# Hydrogen reaching an absorbing sink: why the degradation exponent doubles

## Premises and conventions

Hydrogen released from passivated bonds at a gate-oxide interface diffuses through polysilicon of thickness $L$. On its far side lies a silicide that takes up every hydrogen particle arriving there. I want the areal density $N(t)$ of broken bonds, first before the hydrogen feels the silicide and then after a steady profile spans the polysilicon.

I work with these premises.

1. $N_0$ is the areal density of bonds that can break, and $N(0)=0$. The stress is constant from $t=0$. Bonds break with rate constant $k_f$ (unit 1/s) and are repassivated by atomic hydrogen with rate constant $k_r$ (unit cm$^3$/s).
2. Each broken bond releases one hydrogen atom. There is no free hydrogen at $t=0$ and no other source or sink inside the layer.
3. The coordinate $x$ runs from the interface, $x=0$, to the silicide, $x=L$. The gate oxide is treated as having neither storage capacity nor diffusion resistance, so the polysilicon begins at $x=0$.
4. One species carries the hydrogen. It is either atomic H or molecular H$_2$, and it has a constant diffusivity $D$. In the molecular case, H and H$_2$ are in local equilibrium at the interface. The hydrogen stored there as atoms is left out of the balance.
5. The silicide is a perfect sink: the carrier concentration vanishes at $x=L$.
6. Few bonds are broken, $N\ll N_0$, and the net generation rate is small compared with the breaking rate, $dN/dt\ll k_fN_0$.

I write $a$ for the number of hydrogen atoms in one diffusing particle, so $a=1$ for H and $a=2$ for H$_2$. This lets me carry both cases through a single calculation. The carrier concentration is $c(x,t)$, and its value at the interface is $C(t)=c(0,t)$.

## Step 1: the interface reaction fixes $C$ in terms of $N$

With $H(0,t)$ the atomic hydrogen concentration at the interface, the reaction balance is

$$\frac{dN}{dt}=k_f(N_0-N)-k_rN\,H(0,t).$$

By premise 6, I replace $N_0-N$ by $N_0$ and drop $dN/dt$ against $k_fN_0$. What remains is

$$N\,H(0,t)=A,\qquad A=\frac{k_fN_0}{k_r}. \tag{1}$$

The more bonds are broken, the lower the hydrogen concentration that balances the breaking.

For atomic hydrogen, $C=H(0,t)=A/N$. For molecular hydrogen, I define the equilibrium constant $K_2$ by $C=K_2H(0,t)^2$, which gives $C=K_2A^2/N^2$. Both cases read

$$C=\frac{B}{N^{a}},\qquad B=\begin{cases}A,&a=1\\ K_2A^2,&a=2.\end{cases} \tag{2}$$

## Step 2: the flux into a layer with a sink

Next I need the hydrogen that enters the polysilicon for a given $C(t)$. I start with a unit step: the layer is empty, and from time zero the interface concentration is held at 1. The solution of $\partial c/\partial\tau=D\,\partial^2c/\partial x^2$ with $c(0)=1$ and $c(L)=0$ is the steady line minus a decaying sine series:

$$c(x,\tau)=1-\frac{x}{L}-\sum_{m=1}^{\infty}\frac{2}{m\pi}\sin\frac{m\pi x}{L}\;e^{-m^2\pi^2D\tau/L^2}.$$

Each term satisfies the diffusion equation. The coefficients are the sine coefficients of $1-x/L$, namely $2\int_0^1(1-u)\sin(m\pi u)\,du=2/(m\pi)$, so the layer is empty at $\tau=0$.

The particle flux entering at $x=0$ is $-D\,\partial c/\partial x$ there. Per unit concentration it is

$$\varphi(\tau)=\frac{D}{L}\left[1+2\sum_{m=1}^{\infty}e^{-m^2\pi^2D\tau/L^2}\right]. \tag{3}$$

Poisson summation turns the same function into

$$\varphi(\tau)=\sqrt{\frac{D}{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}e^{-m^2L^2/(D\tau)}\right]. \tag{4}$$

Form (4) shows the early behaviour. For $\tau\ll L^2/D$ the sum vanishes exponentially, and the flux is that of an infinitely thick layer. Form (3) shows the late behaviour. For $\tau\gg L^2/D$ the flux is $D/L$, the flux of a straight line from 1 to 0.

For a varying $C(t)$ I superpose. Let $Q(\tau)=\int_0^\tau\varphi\,d\tau'$ be the amount that has entered after a unit step. Holding the value $C(s)$ from $s$ to $s+ds$ equals switching a step on at $s$ and off at $s+ds$. At time $t$ this has contributed

$$C(s)\,[Q(t-s)-Q(t-s-ds)]=C(s)\,\varphi(t-s)\,ds.$$

Each particle carries $a$ atoms, and each atom that has entered left one broken bond behind. Therefore

$$N(t)=a\int_0^t\varphi(t-s)\,C(s)\,ds. \tag{5}$$

Together, (2) and (5) determine $N(t)$ in both regimes.

## Step 3: before the sink is felt

For $t\ll L^2/D$, every argument $t-s$ in (5) is also small compared with $L^2/D$. I can then use $\varphi(\tau)=\sqrt{D/(\pi\tau)}$ throughout:

$$N(t)=aB\sqrt{\frac{D}{\pi}}\int_0^t\frac{ds}{\sqrt{t-s}\;N(s)^a}.$$

I try $N=\gamma t^p$. With $s=tu$ the right side becomes

$$aB\gamma^{-a}\sqrt{\frac{D}{\pi}}\;t^{1/2-ap}\int_0^1u^{-ap}(1-u)^{-1/2}\,du.$$

Equal powers of $t$ require $p=\tfrac12-ap$, hence

$$p=\frac{1}{2(a+1)}.$$

The remaining integral is a beta function, which I call

$$b_a=\mathrm{B}\!\left(\frac{a+2}{2(a+1)},\frac12\right),$$

because $1-ap=(a+2)/[2(a+1)]$. Equal prefactors give $\gamma^{a+1}=aBb_a\sqrt{D/\pi}$, so

$$N^{a+1}=aB\,b_a\sqrt{\frac{Dt}{\pi}}\qquad(t\ll L^2/D). \tag{6}$$

The exponent is $1/4$ for H and $1/6$ for H$_2$.

## Step 4: after a steady profile spans the layer

For $t\gg L^2/D$ the profile is a straight line from $C$ at the interface to zero at the silicide, provided $C$ changes little during a time $L^2/D$. I check this proviso in Step 5. Fick's law gives the particle flux $DC/L$. The hydrogen balance is then

$$\frac{dN}{dt}=\frac{aDC}{L}=\frac{aDB}{L\,N^a}. \tag{7}$$

I separate the variables:

$$N^a\,dN=\frac{aDB}{L}\,dt.$$

If the linear stage is counted from a time $t_1$ at which $N=N_1$, integration gives

$$N^{a+1}=N_1^{a+1}+\frac{a(a+1)DB}{L}(t-t_1).$$

At late times the term proportional to $t$ outgrows the constants, leaving

$$N^{a+1}=\frac{a(a+1)DB\,t}{L}. \tag{8}$$

Inserting $B$ from (2), I obtain for atomic hydrogen

$$\boxed{N=\left[\frac{2D\,k_fN_0\,t}{k_rL}\right]^{1/2}}$$

and for molecular hydrogen, with $D=D_2$,

$$\boxed{N=\left[\frac{6D_2K_2\,t}{L}\left(\frac{k_fN_0}{k_r}\right)^2\right]^{1/3}}$$

The factor 2 in the atomic law comes from integrating $N\,dN$. The factor 6 in the molecular law is the product of 3, from integrating $N^2dN$, and 2, from the two atoms in each molecule.

The exponents compare as follows.

| Carrier | Before the sink is felt | With a linear profile to the sink |
|---|---|---|
| H | $1/4$ | $1/2$ |
| H$_2$ | $1/6$ | $1/3$ |
| general $a$ | $1/[2(a+1)]$ | $1/(a+1)$ |

The doubling has a simple origin. In the thick layer, the distance over which the concentration falls grows as $\sqrt{Dt}$. With the sink, this distance stays at $L$. In terms of scaling, $N\sim aCt\,D/\ell$, where $\ell$ is the fall-off distance. With $C=B/N^a$ this becomes $N^{a+1}\sim aBDt/\ell$. The right side grows as $t^{1/2}$ for $\ell\sim\sqrt{Dt}$ and as $t$ for $\ell=L$. Taking the root of order $a+1$ preserves the ratio of 2 between the exponents.

## Step 5: checking the linear profile

I now return to (5) and keep the first correction to the straight line. From (3), I split $\varphi=D/L+\psi$ with

$$\psi(\tau)=\frac{2D}{L}\sum_{m=1}^{\infty}e^{-m^2\pi^2D\tau/L^2}.$$

Its total weight is

$$\int_0^\infty\psi\,d\tau=\frac{2D}{L}\sum_{m=1}^{\infty}\frac{L^2}{m^2\pi^2D}=\frac{2L}{\pi^2}\cdot\frac{\pi^2}{6}=\frac{L}{3}.$$

The function $\psi$ decays exponentially on the time scale $L^2/(\pi^2D)$. For slowly varying $C$, I may therefore take $C(t)$ out of the second integral:

$$N(t)=\frac{aD}{L}\int_0^tC(s)\,ds+\frac{aL}{3}C(t). \tag{9}$$

The first term is the steady flow to the sink. With law (8), the second term relative to $N$ is

$$\frac{aLC}{3N}=\frac{aLB}{3N^{a+1}}=\frac{L^2}{3(a+1)Dt}. \tag{10}$$

It tends to zero as $t$ grows. The proviso of Step 4 is met too: law (8) gives $C\propto t^{-a/(a+1)}$, whose relative change during $L^2/D$ is $aL^2/[(a+1)Dt]$ to first order.

Equation (9) also shows what happens to the exponent when the correction is kept. Differentiating, with $dC/dt=-aBN^{-a-1}dN/dt$, gives

$$\left[N^a+\frac{a^2BL}{3N}\right]\frac{dN}{dt}=\frac{aDB}{L}.$$

Integration from $(t_1,N_1)$ yields

$$N^{a+1}+\frac{a^2(a+1)}{3}BL\ln\frac{N}{N_1}=N_1^{a+1}+\frac{a(a+1)DB}{L}(t-t_1). \tag{11}$$

The right side grows without bound, so $N$ does as well. Since $\ln N/N^{a+1}\to0$, the ratio of $N^{a+1}$ to $a(a+1)DBt/L$ tends to 1. The correction changes the approach to law (8) and leaves its exponent and prefactor intact.

## Step 6: the crossover time

I define the crossover time $t_\times$ as the time at which the two power laws (6) and (8) intersect. Equating their right sides,

$$aB\,b_a\sqrt{\frac{Dt_\times}{\pi}}=\frac{a(a+1)DB\,t_\times}{L},$$

the factor $aB$ cancels, and

$$t_\times=\frac{b_a^2}{(a+1)^2\pi}\,\frac{L^2}{D}. \tag{12}$$

The reaction constants have dropped out: thickness and diffusivity set the crossover. The numerical coefficient is 0.457 for H and 0.237 for H$_2$.

Dividing (8) by (6) and taking the root of order $a+1$, I also get the enhancement relative to an infinitely thick layer with the same constants:

$$\frac{N_{\text{sink}}}{N_{\text{thick}}}=\left(\frac{t}{t_\times}\right)^{1/[2(a+1)]}\qquad(t\gg L^2/D). \tag{13}$$

The sink increases the number of broken bonds. By (1) the product $N\,H(0,t)$ stays at $A$, so this larger $N$ goes with a lower hydrogen concentration at the interface.

## Step 7: what "permeable" has to mean

Premise 5 can be relaxed to find the condition on the silicide. Suppose it removes particles at the rate $\kappa\,c(L)$ per unit area, with transfer coefficient $\kappa$ in cm/s. In the steady state the flux through the polysilicon equals the flux into the silicide:

$$\frac{D\,[C-c(L)]}{L}=\kappa\,c(L).$$

Solving for $c(L)=DC/(D+\kappa L)$, I find the flux

$$J=\kappa\,c(L)=\frac{DC}{L+D/\kappa}.$$

In (7) and (8) the thickness $L$ is thus replaced by $L+D/\kappa$. The exponent $1/(a+1)$ stays the same, while the prefactor falls. The perfect sink is the limit $\kappa L/D\gg1$.

## Numerical illustration: 100 nm polysilicon under a permeable silicide

I take molecular hydrogen, $a=2$, in a model gate stack with $L=$ 100 nm and a perfectly absorbing silicide, after a stress time of 10⁶ s. The following parameters are assumed:

- diffusivity $D_2=$ 10⁻¹³ cm$^2$/s
- bond density $N_0=$ 10¹³ cm$^{-2}$
- breaking constant $k_f=$ 10⁻³ s$^{-1}$
- repassivation constant $k_r=$ 10⁻¹³ cm$^3$/s
- equilibrium constant $K_2=$ 10⁻¹² cm$^3$

Equation (1) gives $A=$ 1.00 × 10²³ cm$^{-5}$. The diffusion time is $L^2/D_2=$ 1000 s, and (12) puts the crossover at $t_\times=$ 237 s. The stress time is more than a hundred times the diffusion time, so I use the boxed molecular law:

$$N=\left[\frac{6D_2K_2A^2t}{L}\right]^{1/3}.$$

The result is $N=$ 8.43 × 10¹⁰ cm$^{-2}$. This is 0.843 % of the available bonds, consistent with $N\ll N_0$. The generation rate $N/(3t)$ is 2.81 × 10⁴ cm$^{-2}$s$^{-1}$, against a breaking rate $k_fN_0$ of 1.00 × 10¹⁰ cm$^{-2}$s$^{-1}$, so the second condition of premise 6 is met as well.

The correction (10) amounts to 0.011 % of $N$. The linear profile holds $2\cdot\tfrac12CL=CL$ hydrogen atoms per unit area, which is a fraction 0.017 % of all the hydrogen released. The rest has passed into the silicide.

With the same constants, an infinitely thick polysilicon layer would give 2.10 × 10¹⁰ cm$^{-2}$ by (6). The sink therefore raises the number of broken bonds by a factor of 4.02, in agreement with (13). As long as $N\ll N_0$, each further decade of stress time multiplies $N$ by 2.15; in the thick layer the factor would be 1.47. These values belong to the model with its assumed parameters.

The stress time $t$ is varied in the plot of the two molecular power laws (6) and (8), with $L=$ 100 nm and the assumed constants held fixed. The lines cross at $t_\times=$ 237 s, and the sink law rises with twice the slope of the thick-layer law. Law (6) applies well to the left of the crossing and law (8) well to the right, so in each regime the upper line is the valid one.

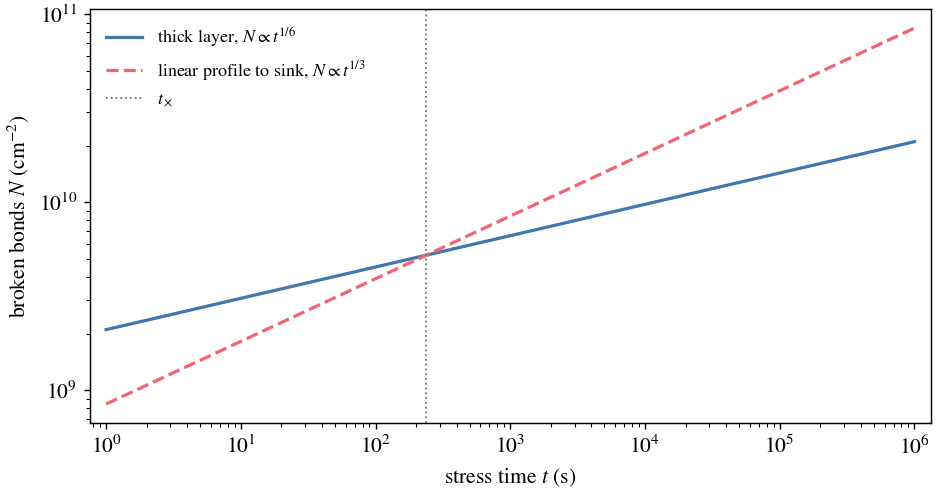

